V-groove asymmetry from wafer miscut

Problem

A model wafer with the diamond structure has its surface tilted from (100) by an angle a about the [011] axis. It is etched through a long mask window of width W whose edges run along [011]. The {111} planes do not etch (R111 = 0), and the mask stays intact.

(a) Reduce the crystal to a two-dimensional lattice and find the profile at which etching stops.
(b) Solve the smallest asymmetric groove in closed form.
(c) Derive the wall angles, apex depth and apex offset for a continuous crystal, and compare with the lattice.
(d) Evaluate them for a grating groove with W = 1000 nm and a = 1°.
(e) Find the change when both walls retreat by a distance δ.

Conventions: W is measured along the wafer surface, and the wall angles are measured from that surface. The apex depth d is measured normal to it. The apex offset s is measured along it from the centre of the window, positive toward the steeper wall. On the lattice, walls and surface are drawn through the site centres.

Solution

(a) Lattice and final profile

In the diamond structure with cube edge c, the atoms form zigzag chains along [011]. Each atom has two bonds within its chain. The upper atoms of a chain also bond to two chains above, and the lower atoms to two chains below. Take each chain as one site.

With x along [0 1 −1] and z upward along [100], the steps from a site to its two upper neighbours are

u = ℓ(−cos T, sin T), v = ℓ(cos T, sin T),

where ℓ cos T = c/(2√2) and ℓ sin T = c/2. Hence

tan T = √2, T = 54.74°, sin²T = 2/3, sin 2T = 2√2/3, u·v = ℓ²/3.

A row of sites along u or v is a {111} plane seen edge-on, inclined by T to (100).

Label the site at iu + jv by (i, j), and choose integers m ≥ n ≥ 1. The wafer consists of the sites with i/m + j/n ≤ 1, so its surface passes through A = (m, 0) on the left and B = (0, n) on the right. The mask holds the topmost site of every row of constant j ≤ 0 and of every row of constant i ≤ 0. The innermost held sites, A and B, are the edges of the window.

The assumed etch rule is that a site not held by the mask dissolves when both upper neighbours are absent, and stays otherwise. In the first case its upper atoms have two bonds, as on a (100) face. With one upper neighbour present they have three, as on a {111} face. The rule therefore expresses R111 = 0.

Two inductions give the final state.

1. A site with i ≥ 1 and j ≥ 1 has upper neighbours (i + 1, j) and (i, j + 1) of the same kind. The wafer contains finitely many such sites, so all of them dissolve, by induction from the largest i + j downward.

2. A site with j ≤ 0 either is held or has the upper neighbour (i + 1, j) in its own row. The whole row stays, by induction from its held top site. The same argument applies to the rows with i ≤ 0.

Etching thus stops at the rows j = 0 and i = 0, whatever the order and rate of removal. They meet at the apex C = (0, 0), and the walls have lengths CA = mℓ and CB = nℓ.

The vector from A to B is nv − mu. It has length W and descends by the angle a, so

W cos a = (m + n)ℓ cos T, W sin a = (m − n)ℓ sin T, (1)

W² = ℓ²(m² + n² − 2mn/3). (2)

Twice the area of the triangle ABC is Wd = mnℓ² sin 2T. With s counted toward B, Pythagoras' theorem gives CA² − CB² = (W/2 + s)² − (W/2 − s)² = 2Ws. Therefore

d = mnℓ² sin 2T / W, s = (m² − n²)ℓ²/(2W). (3)

(b) The seven-site groove

A site can dissolve if (1, 1) belongs to the wafer, that is, if 1/m + 1/n ≤ 1. Asymmetry requires m > n. The smallest pair meeting both conditions is m = 3, n = 2.

The triangle then contains seven sites: the apex (0, 0), the left wall (1, 0), (2, 0), (3, 0), the right wall (0, 1), (0, 2), and the interior site (1, 1). The upper neighbours (2, 1) and (1, 2) of the interior site lie outside the wafer, so it dissolves. Each of the other six is held or keeps an upper neighbour, and etching stops.

Equations (1) to (3) give

W = 3ℓ, tan a = √2/5, d = 4√2 ℓ/3, s = 5ℓ/6.

The miscut is 15.79°. The point of the surface above the apex divides the window into 7ℓ/3 on the side of A and 2ℓ/3 on the side of B. The wall angles follow:

tan θA = 4√2/7, θA = 38.94°,
tan θB = 2√2, θB = 70.53°.

Their mean is T and half their difference is a. The apex is displaced toward B, the side of the shorter and steeper wall.

(c) General statement and comparison

Let W be any width and let 0 ≤ a < T. Take the final profile to consist of two {111} planes through the mask edges. Each is inclined by T to (100), in opposite senses, so tilting the surface by a gives

θA = T − a, θB = T + a. (4)

The apex angle, 180° − 2T = 70.53°, is independent of the miscut. The projections of the walls on the surface are

W/2 + s = d cot(T − a), W/2 − s = d cot(T + a).

Their sum is W = d sin 2T/[sin(T + a) sin(T − a)], and their difference is 2s = d sin 2a/[sin(T + a) sin(T − a)]. Hence

d = W sin(T + a) sin(T − a)/sin 2T, (5)

s = (W/2) sin 2a/sin 2T. (6)

Using sin(T + a) sin(T − a) = sin²T − sin²a and tan T = √2, these become

d = (W/√2)(1 − (3/2) sin²a), s = 3W sin 2a/(4√2). (7)

For the seven-site groove, sin²a = 2/27 and sin 2a = 10√2/27. With W = 3ℓ, equation (7) gives d = (3ℓ/√2)(8/9) = 4√2 ℓ/3 and s = 5ℓ/6, the values found in (b).

The agreement extends to every pair m, n. The addition theorems applied to (1) give

mℓ = W sin(T + a)/sin 2T, nℓ = W sin(T − a)/sin 2T. (8)

Inserting (8) into (3), with sin²(T + a) − sin²(T − a) = sin 2T sin 2a, reproduces (5) and (6). The lattice restricts W and a to the discrete values allowed by (1), and it adds no correction to the formulas at those values.

(d) The grating groove

For W = 1000 nm and a = 1°, equations (4) to (6) give

wall angles: 55.74° and 53.74°,
apex depth: d = 706.78 nm,
apex offset: s = 18.51 nm toward the steeper wall.

Without miscut the depth would be W/√2 = 707.11 nm, so the miscut reduces it by 0.32 nm. By (7), the offset is of first order in a and the loss of depth is of second order. Here the offset is 57 times the loss of depth.

The apex depth d and the apex offset s, from (5) and (6), are plotted against the miscut over the range 0 ≤ a < T for W = 1000 nm. The offset rises linearly at first, while the depth leaves W/√2 with zero slope and falls to zero as a approaches T. At a = 90° − T = 35.26° the offset reaches W/2, so the apex lies directly below the mask edge B and the steeper wall is normal to the surface.

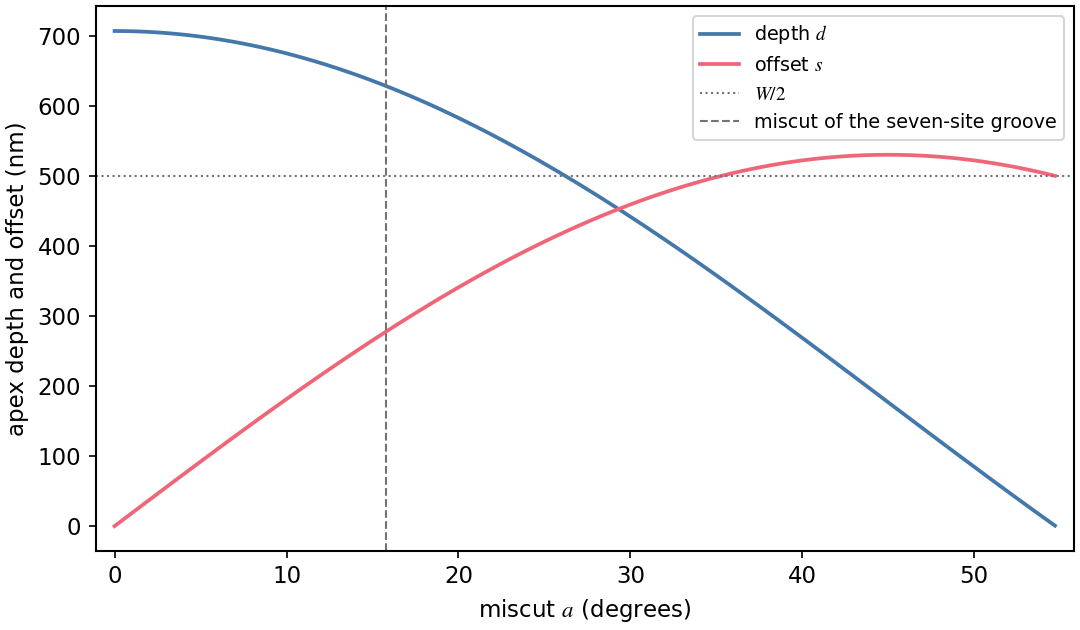

By (8), the walls are 876.6 nm and 855.2 nm long. For a model lattice with an assumed step ℓ = 0.3 nm, the nearest integers are m = 2922 and n = 2851. Equations (1) to (3) then give the lattice values below.

Width W: continuum 1000.00 nm, lattice 1000.06 nm
Miscut a: continuum 1.000°, lattice 0.996°
Depth d: continuum 706.78 nm, lattice 706.83 nm
Offset s: continuum 18.51 nm, lattice 18.44 nm

The three lengths each differ by less than ℓ. The differences come from rounding m and n: inserting the lattice values of W and a into (5) and (6) returns the lattice values of d and s.

(e) Retreating walls

Suppose that both walls stay planar and retreat along their normals by the same distance δ = R111 t in a time t, undercutting the mask. Each normal makes the angle T with the [100] axis, so the apex moves down that axis by δ/cos T = √3 δ. This direction has the component cos a along the depth and sin a toward B. Measured from the same surface and window centre,

d′ = d + √3 δ cos a, s′ = s + √3 δ sin a.

For an assumed δ = 5 nm, the model groove of (d) deepens by 8.66 nm (1.2 %), and its offset grows by 0.151 nm (0.82 %). At fixed a both relative changes are proportional to δ/W, so (5) and (6) are the limit δ/W → 0 of the groove with retreating walls.